Porosity scaling of subcritical crack growth: a model with four columns

Dear colleague,

Three bonded columns and one empty column are enough to derive how porosity shifts a crack-growth curve. They also show which pore arrangement keeps the speed prefactor unchanged. I take a model organosilicate glass in which pores occupy p = 25 percent of the flat crack plane.

Conventions and premises

G is the mechanical energy released per unit of nominal crack area, pores included. It is held constant, as are the temperature T and the chemical environment. The speed v is the mean speed of the crack front, positive when the crack opens. k is Boltzmann's constant.

Divide the front into four parallel columns of width a, running along the growth direction. In the dense film all four carry bonds, spaced a apart along the column, so each bond occupies an area a². In the porous film one column is empty and the other three are unchanged. The edge of the crack in the empty column sits at the mean position of the other three edges. The released mechanical energy depends on the total cracked area alone, so the front has no line tension.

Breaking one bond costs a net energy w, with the reaction with the environment included. A bond breaks at rate r₊ and re-forms at rate r₋:

r₊ = r₀ exp(Δ/2kT),  r₋ = r₀ exp(−Δ/2kT).

Here Δ is the mechanical energy released by the step minus w. The ratio r₊/r₋ = exp(Δ/kT) satisfies detailed balance. Both films have the same w and r₀.

Solution

In the dense film, one column advancing by a opens the area a², so Δ = Ga² − w. Each column is then a random walk with constant rates, and its mean speed is a(r₊ − r₋):

v_dense(G) = 2ar₀ sinh[(Ga² − w)/2kT].

In the porous film, let the three bonded edges be at z₁, z₂ and z₃. The empty column contributes their mean, so the cracked area is

A = a[z₁ + z₂ + z₃ + (z₁ + z₂ + z₃)/3] = (4a/3)(z₁ + z₂ + z₃).

One bonded column advancing by a now opens 4a²/3. Hence Δ = 4Ga²/3 − w, whatever the positions of the other columns, and

v_porous(G) = 2ar₀ sinh[(4Ga²/3 − w)/2kT] = v_dense(4G/3).

Since 1 − p = 3/4, this is v_porous(G) = v_dense(G/(1 − p)).

Threshold and slope

The speed vanishes when Δ = 0. The threshold is therefore w/a² in the dense film and (1 − p)w/a² in the porous film.

Above threshold, differentiating ln v gives

d ln v_porous/dG = [1/(1 − p)] (a²/2kT) coth(Δ/2kT).

The dense film has the same expression without the factor 1/(1 − p). Equal speeds mean equal Δ, so the slope ratio at equal speed is 1/(1 − p) = 4/3.

Numbers

Take T = 300 K and the assumed model parameters a = 0.5 nm, w = 3 eV and r₀ = 1 per second. The results below belong to this model, not to a measured glass.

Dense threshold: 1.92 J/m²
Porous threshold: 1.44 J/m²

At G = 1.6 J/m² the porous crack grows at 289 nm/s. The dense crack reaches that speed at G = 2.13 J/m². At this common speed the slopes of ln v against G are 30.2 m²/J for the dense film and 40.2 m²/J for the porous film.

Both curves level off at their thresholds towards low speed in this plot of the G needed for a given opening speed v, drawn for p = 25 percent, T = 300 K, a = 0.5 nm, w = 3 eV and r₀ = 1 per second. At every speed the porous film with the empty column needs 1 − p times the G of the dense film.

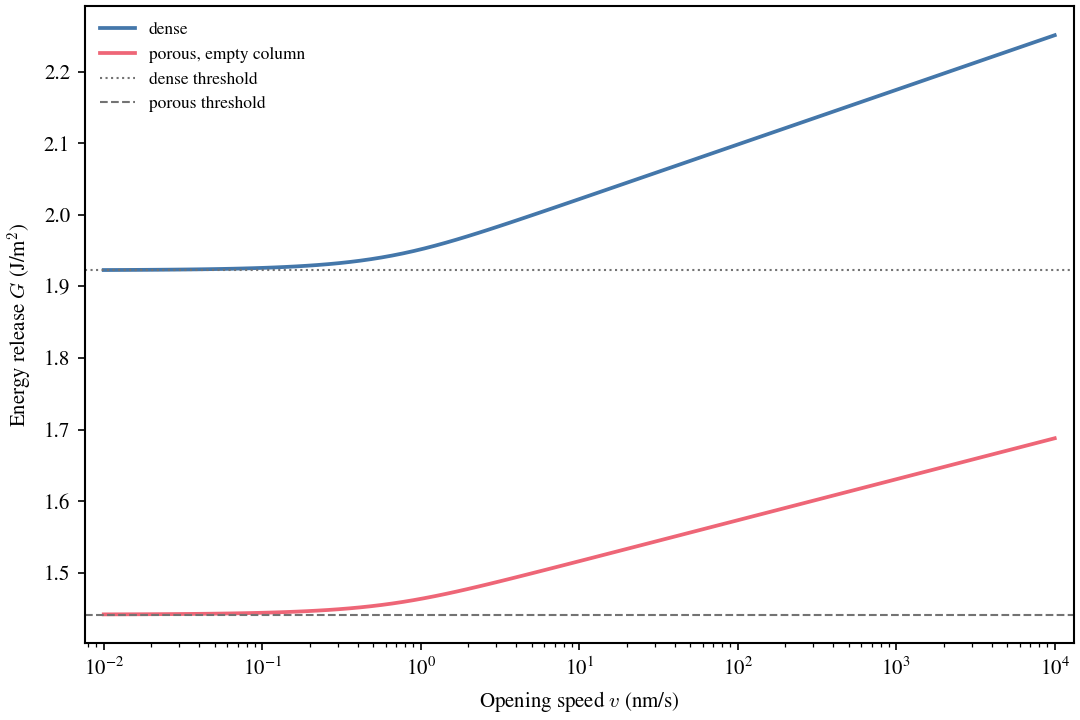

The chosen load of 1.6 J/m² lies between the two thresholds. At that load the model's porous crack opens, while its dense crack closes.

Comparison with the general statement

Let n of N columns be bonded, with 1 − p = n/N. One bonded column advancing by a moves the mean front by a/n and opens the area Na · a/n = a²/(1 − p). If the dense speed is any function f(Ga²) of the energy supplied per bond, and the columns respond independently, the porous speed is f(Ga²/(1 − p)). The four-column result is the case n = 3, N = 4.

The area fraction alone does not fix the prefactor. Rearrange the same porosity so that all columns are bonded, but each solid cell of length a is followed by a gap of length a/3, crossed without delay. One step now covers 4a/3 and again opens 4a²/3. The energy Δ is unchanged, but the step is longer:

v_gaps(G) = (4a/3)(r₊ − r₋) = v_dense(G/(1 − p))/(1 − p).

At G = 1.6 J/m² this gives 385 nm/s. The threshold and the slope of ln v at a given G match those of the empty-column film, while ln v is higher by ln(4/3).

Within this model, there are two separate operations. Multiplying the dense G axis by 1 − p gives the porous curve when the pores form empty columns along the growth direction. When the crack skips gaps in its path, as in the second arrangement, the speed axis must also be multiplied by 1/(1 − p).